Optimal uniform block size of a carry-skip adder

Problem

A Manchester-chain adder forms the n-bit sum of two words a and b, with n = 64. Bit positions run from 0 (least significant) to n − 1. Bit i generates a carry if g_i = a_i AND b_i is 1, and propagates a carry if p_i = a_i XOR b_i is 1. The carry c_i into bit i obeys

c_(i+1) = g_i OR (p_i AND c_i), with c_0 = 0,

and the sum bit is p_i XOR c_i. The carry out of the top bit is not used. The chain is divided into m = n/k blocks of k bits each. Every block has a bypass from its carry input to its carry output, which conducts when all k propagate signals of the block are 1.

Use the following timing model.

1. Before each addition, precharging puts every carry node in the state that represents logic 0. During evaluation a node keeps this state or switches once to 1. Carries travel toward higher bit positions.

2. At a time t_0 after the operands are applied, all propagate signals and bypass controls have settled, and every generating bit has set its outgoing carry to 1. Carry delays are counted from this instant.

3. A carry passes one propagating bit in the ripple delay t_r, independent of how many bits it has already passed. It passes a conducting bypass in the skip delay t_s, independent of k. The carry output of a block switches at the earlier of the two arrivals, with no further delay.

4. The carry delay T is the time until c_1, …, c_(n−1) have all settled, in the worst case over all operands. A sum bit is valid a time t_sum after its carry has settled, so the addition time is t_add = t_0 + T + t_sum.

The skip delay is twice the ripple delay: ρ = t_s/t_r = 2. Take as assumed model parameters t_r = 20 ps, t_0 = 60 ps and t_sum = 50 ps, so that t_s = 40 ps. All times found below are those of this model.

(a) Derive T as a function of k, and state the range of k in which the formula holds.

(b) Find the block size that minimises T, and the minimum delay.

(c) Evaluate both for the given adder. Compare the carry delay and the addition time with those of a chain without bypasses.

(d) Tabulate T for k = 2, 4, 8, 16 and 32, and explain the symmetry of the table.

(e) For which values of ρ is the block size found in (c) faster than every other uniform block size that divides n?

Solution

(a) Worst-case carry delay

A carry that ends at 0 keeps its precharged state and needs no time. A carry that ends at 1 has a source: the nearest generating bit below it, with all bits in between propagating. The task is to find the slowest route from a source bit to the carry input of a destination bit.

If source and destination lie in the same block, the carry passes fewer than k bits and takes at most (k − 1)t_r. If they lie in different blocks, the route has three parts.

First, the carry leaves the source block. The generating bit has p_i = 0, so the bypass of this block is off. The carry ripples through the bits above the source, of which there are at most k − 1. This takes at most (k − 1)t_r.

Second, it crosses the blocks between source and destination, of which there are at most m − 2. All their bits propagate, so each offers a ripple route of delay k t_r and a bypass of delay t_s. By premise 3, each crossing takes min(t_s, k t_r).

Third, it ripples from the input of the destination block to the destination bit. The bypass of that block leads to the block output and does not serve its inner nodes. The carry into the top bit of the block lies behind k − 1 bits, so this part takes at most (k − 1)t_r.

All three bounds are reached together when a consists of n ones and b = 1: bit 0 generates, all other bits propagate, and the carry travels from c_1 to c_(n−1). For m ≥ 2, therefore,

T = 2(k − 1)t_r + (n/k − 2) min(t_s, k t_r).

The bypass is at least as fast as the ripple route when k ≥ ρ. Hence

T(k) = 2(k − 1)t_r + (n/k − 2)t_s, for ρ ≤ k ≤ n/2.  (1)

Without bypasses, the same operands send the carry through bits 1 to n − 2, which takes

T_ripple = (n − 2)t_r.  (2)

Block sizes outside the range of (1) give this same delay. For k < ρ the minimum equals k t_r, and 2(k − 1)t_r + (n − 2k)t_r = (n − 2)t_r. For k = n there is a single block, whose bypass serves none of the carries c_1, …, c_(n−1).

Subtracting (1) from (2) gives

T_ripple − T(k) = (n/k − 2)(k t_r − t_s).  (3)

The saving is the number of skipped blocks times the time saved in each.

(b) Optimal block size

Treat k as a continuous variable and write (1) as

T(k) = 2k t_r + n t_s/k − 2t_r − 2t_s.

The first term grows with k because the two end blocks become longer. The second falls with k because fewer blocks are skipped. The derivatives are

dT/dk = 2t_r − n t_s/k²,

d²T/dk² = 2n t_s/k³ > 0.

T is thus strictly convex for k > 0, and the zero of the first derivative is its minimum:

k_opt = √(n t_s/(2t_r)) = √(nρ/2).  (4)

At this point the two terms that depend on k are equal,

2k_opt t_r = n t_s/k_opt = √(2n t_r t_s),

so the minimum delay is

T_min = 2√(2n t_r t_s) − 2t_r − 2t_s.  (5)

The ratio of two times under the root in (4) makes k_opt a pure number, and the product of two times under the root in (5) makes T_min a time.

The conditions k_opt ≥ ρ and k_opt ≤ n/2 both reduce, on squaring, to n ≥ 2ρ. Under this condition the minimum lies in the range of (1). An adder with equal blocks attains it if k_opt is an integer that divides n; otherwise (5) is a lower bound on its carry delay.

(c) Numerical values

The given data satisfy n ≥ 2ρ. Equation (4) gives

k_opt = √[64 × 40 ps/(2 × 20 ps)] = 8.

This integer divides n, so the adder has 8 blocks of 8 bits. Equation (5) gives

T_min = 2√(2 × 64 × 20 ps × 40 ps) − 2 × 20 ps − 2 × 40 ps
= 640 ps − 40 ps − 80 ps
= 520 ps,

which is 26 ripple delays.

As a check, follow the worst-case carry from c_1. It ripples through bits 1 to 7 and reaches c_8 at 140 ps. It then skips 6 blocks and reaches c_56 at 380 ps. Finally it ripples through bits 56 to 62 and reaches c_63 at 520 ps, in agreement with (5).

Without bypasses, (2) gives

T_ripple = 62 × 20 ps = 1240 ps,

which is 2.38 times T_min. The addition times are

with bypasses: t_add = 60 ps + 520 ps + 50 ps = 630 ps,

without bypasses: t_add = 60 ps + 1240 ps + 50 ps = 1350 ps.

The whole addition is faster by a factor of 2.14. This factor is smaller than that for the carry delay because both adders spend the same time t_0 + t_sum outside the carry chain. Since that time does not depend on k, it does not shift k_opt.

(d) Other block sizes

All five sizes lie in the range of (1). The ripple part is 2(k − 1)t_r and the skip part is (n/k − 2)t_s.

k | blocks | ripple part (ps) | skip part (ps) | T (ps)
2 | 32 | 40 | 1200 | 1240
4 | 16 | 120 | 560 | 680
8 | 8 | 280 | 240 | 520
16 | 4 | 600 | 80 | 680
32 | 2 | 1240 | 0 | 1240

To see the symmetry, put x = k/k_opt. Then 2k t_r = x√(2n t_r t_s) and n t_s/k = √(2n t_r t_s)/x, so

T(k) − T_min = √(2n t_r t_s) (x + 1/x − 2).  (6)

This expression is unchanged when x is replaced by 1/x. Halving and doubling the optimal block size therefore cost the same time, 320 ps × 1/2 = 160 ps, or 30.8 % of T_min.

The first and last rows equal T_ripple, as (3) requires. For k = 2 a skip takes as long as rippling through the block. For k = 32 there is no block between the two end blocks.

The carry delay T(k) is compared below with its rising ripple part and its falling skip part, for n = 64, t_r = 20 ps and t_s = 40 ps. The horizontal axis is log₂ k, so each unit step doubles the block size, and the points mark the five rows of the table, from k = 2 to k = 32. The total is symmetric about its minimum of 520 ps at log₂ k = 3, that is k_opt = 8, and rises at both ends to T_ripple = 1240 ps.

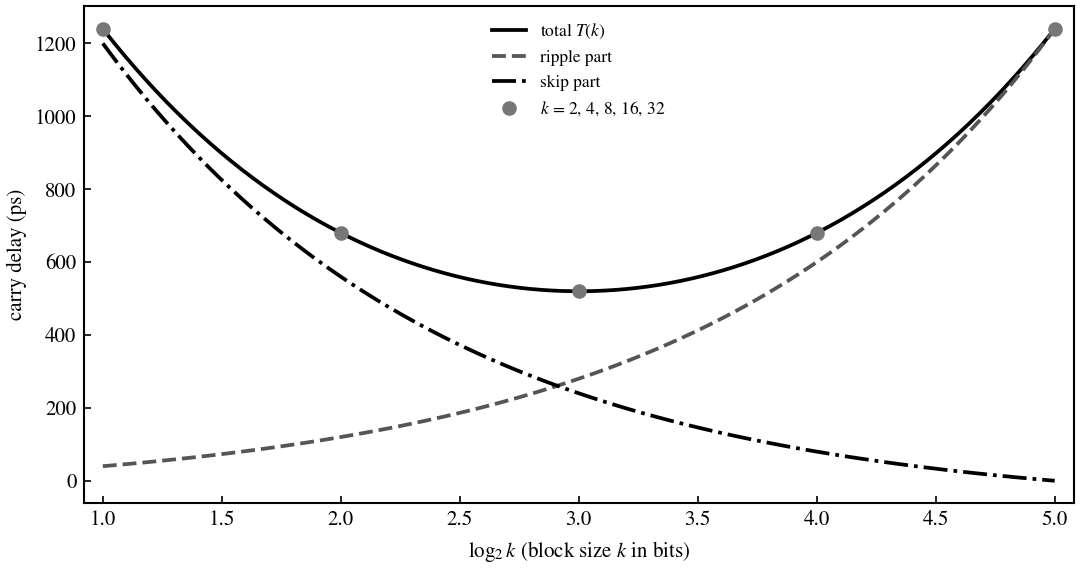

(e) Range of ρ for which the block size stays best

For two sizes k and 2k in the range of (1),

T(2k) − T(k) = 2k t_r − n t_s/(2k) = (2k − nρ/(2k))t_r.

Size k is thus faster than size 2k when ρ < 4k²/n. Replacing k by k/2 shows that size k is faster than size k/2 when ρ > k²/n. Both hold when

k²/n < ρ < 4k²/n.  (7)

For k = 8 and n = 64 this reads

1 < ρ < 4,

or 20 ps < t_s < 80 ps at the assumed ripple delay.

Throughout this interval the sizes 4, 8 and 16 lie in the range of (1), so the comparison is valid. The divisors of n are powers of 2, and by convexity a size that beats both neighbouring divisors beats every other divisor in that range. Divisors outside the range give T_ripple, which by (3) exceeds T(8).

At the lower end of the interval k = 4 ties with k = 8, and below it k = 4 is faster. At the upper end k = 16 ties with k = 8; above it k = 16 is faster up to ρ = 8, and from there on blocks of 8 bits save nothing over the plain chain. Blocks of 8 bits are therefore the single fastest uniform choice for 1 < ρ < 4, an interval that contains the given ρ = 2.